# Gas-gap conductance between rough walls: lower bound and roughness correction

## 1. Premises and notation

1. **Geometry.** Wall 1 is the surface $z=z_1(x,y)$ and wall 2 is $z=z_2(x,y)$. Both are smooth and periodic, with a common cell of projected area $\Omega$. The local gap $\delta=z_2-z_1$ is positive. Angle brackets denote the mean over the projected cell.
2. **Slopes.** Both walls obey $|\nabla_\parallel z_i|\le m$, where $\nabla_\parallel=(\partial_x,\partial_y)$. "Slowly varying" means $m^2\ll1$.
3. **Wall temperatures.** The walls are isothermal, at $T_1$ and $T_2$, with $\Delta T=T_1-T_2>0$.
4. **Gas.** The gas is at rest, in a steady state, and obeys Fourier's law with constant conductivity $k_g$. Hence $\nabla^2T=0$. The heat flow $Q$ per cell is the flow conducted through the gas.
5. **Temperature jump.** At wall $i$ the gas temperature satisfies $T-T_i=-g_i\,\partial_\nu T$, where $\nu$ is the unit normal pointing out of the gas. The jump lengths $g_1,g_2$ are positive constants. The total jump length is $M=g_1+g_2$.

Define the mean gap, the deviation from it and the variance:

$$d=\langle\delta\rangle,\qquad u=\delta-d,\qquad \langle u\rangle=0,\qquad s^2=\langle u^2\rangle .$$

The roughness is $s$. The conductance per projected area is $h=Q/(\Omega\,\Delta T)$. Abbreviate

$$D=d+M,\qquad h_0=\frac{k_g}{D}.$$

In terms of $\theta=(T_1-T)/\Delta T$, with wall values $\theta_1=0$ and $\theta_2=1$, the problem reads

$$\nabla^2\theta=0,\qquad \theta-\theta_i=-g_i\,\partial_\nu\theta\quad\text{on wall } i. \tag{1}$$

## 2. Local parallel conduction

Treat each vertical column as a gap between flat parallel walls, with no heat exchange between columns. Then $\partial_z^2\theta=0$, so $\theta$ is linear in $z$ with some slope $\sigma$.

The outward normal is $-\hat z$ at wall 1 and $+\hat z$ at wall 2. The jump conditions become

$$\theta(z_1)=g_1\sigma,\qquad 1-\theta(z_2)=g_2\sigma .$$

The change across the gas is $\theta(z_2)-\theta(z_1)=\sigma\delta$. Adding the three steps gives $1=\sigma(g_1+\delta+g_2)$. With $\ell=\delta+M$, the column profile is

$$\theta_c=\frac{z-z_1+g_1}{\ell}. \tag{2}$$

The column carries the flux $k_g\Delta T/\ell$: the gas layer and the two jumps act in series. All columns share the same $\Delta T$, so their fluxes add. The mean flux divided by $\Delta T$ defines the **gap conductance**

$$h_g=k_g\left\langle\frac{1}{\delta+M}\right\rangle . \tag{3}$$

## 3. Relation to three-dimensional conduction

The difference between $h_g$ and the conductance $h$ of problem (1) is bounded by a minimum principle. For a periodic trial field $\phi$ in the gas volume $V$ of one cell, bounded by the wall surfaces $S_i$, define

$$E[\phi]=\frac{k_g}{\Omega}\left[\int_V|\nabla\phi|^2\,dV+\sum_i\frac1{g_i}\int_{S_i}(\phi-\theta_i)^2\,dS\right].$$

**The solution minimises $E$.** Put $\phi=\theta+\eta$. Apply Green's identity, using $\nabla^2\theta=0$; the side faces of the cell cancel by periodicity. The part of $E$ linear in $\eta$ is

$$\frac{2k_g}{\Omega}\sum_i\int_{S_i}\eta\left[\partial_\nu\theta+\frac{\theta-\theta_i}{g_i}\right]dS ,$$

which vanishes by (1). The part quadratic in $\eta$ is non-negative. Hence $E[\phi]\ge E[\theta]$.

**The minimum equals $h$.** The same identity and (1) give

$$E[\theta]=\frac{k_g}{\Omega}\sum_i\int_{S_i}\big[\theta-(\theta-\theta_i)\big]\partial_\nu\theta\,dS=\frac{k_g}{\Omega}\int_{S_2}\partial_\nu\theta\,dS=h ,$$

because $k_g\Delta T\,\partial_\nu\theta$ is the flux entering wall 2.

**Bound from below.** Along any column,

$$1=\theta(z_1)+\int_{z_1}^{z_2}\partial_z\theta\,dz+\big[1-\theta(z_2)\big].$$

The Cauchy–Schwarz inequality, with weights $g_1$, $dz$ and $g_2$ of total $\ell$, yields

$$\frac1\ell\le\frac{\theta(z_1)^2}{g_1}+\int_{z_1}^{z_2}(\partial_z\theta)^2\,dz+\frac{[1-\theta(z_2)]^2}{g_2}.$$

Multiply by $k_g$ and average over the cell. The left side becomes $h_g$. The right side is at most $E[\theta]$, since $(\partial_z\theta)^2\le|\nabla\theta|^2$ and $dx\,dy\le dS$. Thus $h_g\le h$.

**Bound from above.** Use (2) as the trial field. Its derivatives are

$$\partial_z\theta_c=\frac1\ell,\qquad \nabla_\parallel\theta_c=-\frac{(1-\theta_c)\nabla_\parallel z_1+\theta_c\nabla_\parallel z_2}{\ell}.$$

Since $0<\theta_c<1$, the numerator is a weighted mean of the two slopes, of magnitude at most $m$. So $|\nabla\theta_c|^2\le(1+m^2)/\ell^2$. On wall $i$, $|\theta_c-\theta_i|=g_i/\ell$ and $dS\le\sqrt{1+m^2}\,dx\,dy$. Therefore

$$h\le E[\theta_c]\le k_g\left\langle\frac{(1+m^2)\,\delta+\sqrt{1+m^2}\,M}{\ell^2}\right\rangle\le(1+m^2)\,h_g .$$

Together,

$$h_g\le h\le(1+m^2)\,h_g . \tag{4}$$

Under premises 1–5, $h$ exceeds $h_g$ by a fraction of at most $m^2$. This justifies (3) for slowly varying gaps.

## 4. Lower bound

Write $\delta+M=D+u$ and define the roughness factor

$$\rho=\frac{h_g}{h_0}=\left\langle\frac{D}{D+u}\right\rangle .$$

Bringing the right side to a common denominator verifies the identity

$$\frac{D}{D+u}=1-\frac uD+\frac{u^2}{D(D+u)} . \tag{5}$$

On averaging, the linear term drops out because $\langle u\rangle=0$:

$$\rho=1+\left\langle\frac{u^2}{D(D+u)}\right\rangle .$$

The denominator is positive, since $D+u=\delta+M>0$. The last mean is therefore non-negative, and

$$\boxed{\,h_g\ge\frac{k_g}{d+M}\,} \tag{6}$$

Consequences:

- Equality holds if and only if $u$ vanishes everywhere, that is, for a uniform gap.
- At fixed mean gap, the narrow regions gain more conductance than the wide regions lose.
- No condition on the size of $s$ was used.
- By (4), $h\ge h_0$ as well, for any slope bound $m$. At a prescribed mean flux $q=Q/\Omega$, the temperature drop thus obeys $\Delta T\le q(d+M)/k_g$.

## 5. Expansion for weak roughness

Let $\mu_n=\langle u^n\rangle$, so that $\mu_1=0$ and $\mu_2=s^2$. The finite geometric sum extends (5) to any order $N\ge1$:

$$\frac{D}{D+u}=\sum_{n=0}^{N}\left(-\frac uD\right)^n+\frac{(-u)^{N+1}}{D^N(D+u)} .$$

Average term by term:

$$\rho=\sum_{n=0}^N\frac{(-1)^n\mu_n}{D^n}+r_N,\qquad r_N=\left\langle\frac{(-u)^{N+1}}{D^N(D+u)}\right\rangle . \tag{7}$$

Let $U=\max|u|$ and suppose $U<D$. Because $u>-d$, this is the condition $\max\delta<2d+M$. Use $|u|^{N+1}\le U^{N-1}u^2$ in the numerator and $D+u\ge D-U$ in the denominator:

$$|r_N|\le\frac{s^2}{D(D-U)}\left(\frac UD\right)^{N-1}. \tag{8}$$

The right side tends to zero as $N\to\infty$. The series therefore converges to $\rho$:

$$\boxed{\,h_g=\frac{k_g}{d+M}\left[1+\frac{s^2}{(d+M)^2}-\frac{\mu_3}{(d+M)^3}+\frac{\mu_4}{(d+M)^4}-\cdots\right]} \tag{9}$$

"Weak roughness" means $U\ll D$. Consequences:

- The leading correction depends on the gap distribution through $d$ and $s$. Its parameter is $s/(d+M)$, so a larger jump length reduces it at fixed geometry.
- By (8) with $N=2$, all later terms together amount to at most the fraction $U/(D-U)$ of the leading correction.
- By (7), $r_2=-\mu_3/D^3+r_3$ and $r_3\ge0$. If $\mu_3\le0$, which includes symmetric gap distributions, $h_0(1+s^2/D^2)$ is itself a lower bound on $h_g$.
- Inverting (9) gives $k_g/h_g=d+M-s^2/D+O(U^3/D^2)$. To second order, the rough gap conducts like a uniform gap narrower by $s^2/D$.

## 6. Two-sided bounds and the case $M>s$

Take $s>0$ and let $-a\le u\le b$, with $0<a\le d$ and $b>0$. Averaging $(u+a)(b-u)\ge0$ gives $s^2\le ab$.

Expand about an arbitrary point $v>-D$ by replacing $D$ with $D+v$ and $u$ with $u-v$ in (5):

$$\frac1{D+u}=\frac1{D+v}-\frac{u-v}{(D+v)^2}+\frac{(u-v)^2}{(D+v)^2(D+u)} .$$

In the last denominator, replace $u$ by an end value $w$ of its range. The choice $w=-a$ cannot lower the term, and $w=b$ cannot raise it. Now average, using $\langle u-v\rangle=-v$ and $\langle(u-v)^2\rangle=s^2+v^2$. The resulting bound on $\rho$ is

$$B=D\,\frac{(D+2v)(D+w)+s^2+v^2}{(D+v)^2(D+w)} .$$

Choose $v=-s^2/w$. This is admissible: $v>0$ for $w=-a$, and $v=-s^2/b\ge-a>-D$ for $w=b$. With $s^2=-vw$ the numerator of the fraction factorises as $(D+v)(D+v+w)$, so

$$B=\frac{D(D+v+w)}{(D+v)(D+w)}=1+\frac{s^2}{(D+v)(D+w)} .$$

Inserting the two end values gives

$$1+\frac{s^2}{(D+b)(D-s^2/b)}\le\rho\le1+\frac{s^2}{(D-a)(D+s^2/a)} . \tag{10}$$

The condition $U<D$ was not used here.

**Upper bound from $s$ and $M$.** A positive gap has $u>-d$, so $a=d$ is allowed, and then $D-a=M$. Also $d+s^2/d\ge2s$, since $(d-s)^2\ge0$. Hence

$$\rho\le1+\frac{s^2}{M(M+d+s^2/d)}\le1+\frac{s^2}{M(M+2s)} . \tag{11}$$

The last fraction decreases with $M$ and equals $1/3$ at $M=s$. When the jump length exceeds the roughness, it follows for any gap distribution that

$$\frac{k_g}{d+M}\le h_g<\frac{4}{3}\cdot\frac{k_g}{d+M}\qquad(M>s). \tag{12}$$

**Pressure dependence.** Add the premise that, at fixed temperature, $k_g$ is independent of the pressure $p$ and the jump lengths vary as $1/p$:

$$M=M_{\rm ref}\,\frac{p_{\rm ref}}{p} . \tag{13}$$

The condition $M>s$ then reads $p<p_{\rm ref}M_{\rm ref}/s$. As $p\to0$ at fixed geometry, both denominators in (10) approach $M^2$ in ratio. In this model, therefore, $\rho-1\sim s^2/M^2\propto p^2$ and $h_g\sim k_g/M\propto p$.

## 7. Numerical illustration: a wavy gap in low-pressure air

A flat die faces a wavy cold plate across air at a pressure of 5 kPa. The air is a model gas with an assumed conductivity of 0.025 W/(m K) and an assumed total jump length of 0.25 µm at a reference pressure of 100 kPa. The gap is

$$\delta=d+A\cos(2\pi x/L),$$

with an assumed mean $d$ of 8 µm, an assumed amplitude $A$ of 4 µm and an assumed period $L$ of 1 mm. All results below are those of this model.

**Moments.** The means of $\cos^2$, $\cos^3$ and $\cos^4$ over a period are $1/2$, $0$ and $3/8$. Hence

$$s^2=\frac{A^2}{2},\qquad\mu_3=0,\qquad\mu_4=\frac{3}{8}\cdot A^4 .$$

The extremes and the largest slope are $a=b=U=A$ and $m=2\pi A/L$.

**Closed form.** Put $\psi=2\pi x/L$ and $t=\tan(\psi/2)$, so that $\cos\psi=(1-t^2)/(1+t^2)$ and $d\psi=2\,dt/(1+t^2)$. Then (3) becomes

$$h_g=\frac{k_g}{\pi}\int_0^\pi\frac{d\psi}{D+A\cos\psi}=\frac{2k_g}{\pi}\int_0^\infty\frac{dt}{(D+A)+(D-A)t^2}=\frac{k_g}{\sqrt{D^2-A^2}} . \tag{14}$$

Its binomial expansion, $\rho=1+\frac{1}{2}(A/D)^2+\frac{3}{8}(A/D)^4+\cdots$, reproduces (9).

**Lengths.** By (13), $M$ is 5 µm. It exceeds the roughness $s$ of 2.83 µm, so (12) applies. The sum $D$ is 13 µm. It exceeds $U$, so (9) converges.

| Expression | Roughness factor | Conductance in W/(m² K) |
|---|---|---|
| Lower bound (6) | 1 | 1923 |
| Lower bound in (10) | 1.0428 | 2005 |
| Series (9) to second order | 1.0473 | 2014 |
| Series (9) to fourth order | 1.0507 | 2021 |
| Closed form (14) | 1.0510 | 2021 |
| Upper bound in (10) | 1.0593 | 2037 |
| Last bound in (11) | 1.1501 | 2212 |

**Size of the correction.** Roughness raises $h_g$ above $h_0$ by 5.10 %, and the second-order term gives 4.73 %. The remainder $r_2$ is 0.0037. It is positive, as $\mu_3=0$ requires, and lies below the bound 0.021 from (8).

The pressure law (13) carries this comparison to other pressures: the figure shows $\rho$ against $p$ for the same gap, with $d$ = 8 µm and $A$ = 4 µm. At low pressure the jump length dominates $D$, and all curves merge and approach the lower bound $\rho=1$. Above 8.84 kPa, where $M$ falls below $s$, the correction continues to grow and then levels off; the closed form stays between the bounds (10) and above the second-order series throughout.

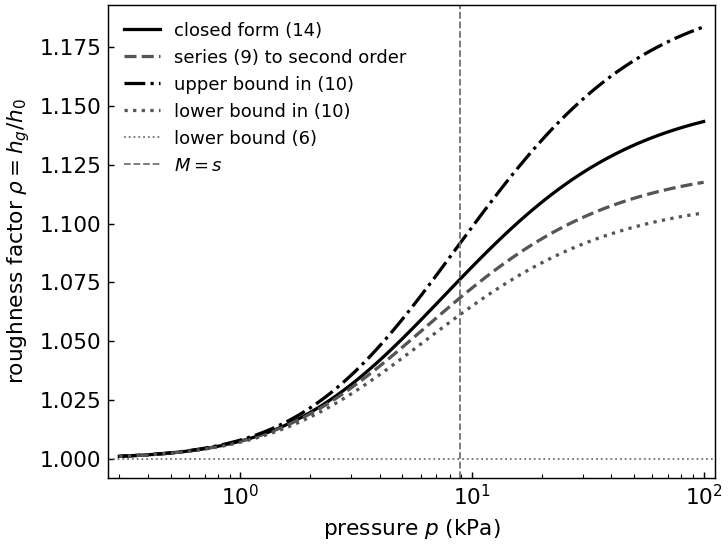

**Slope error.** The largest slope $m$ is 0.0251. By (4), the three-dimensional conductance exceeds $h_g$ by at most 0.063 %, which is less than the remainder $r_2$.

**Temperature drop.** At a mean flux of 1 W/cm², (4) places $\Delta T$ between 4.945 K and 4.948 K. The mean gap and the jump length, used in (6) with no knowledge of the roughness, guarantee a drop of at most 5.200 K.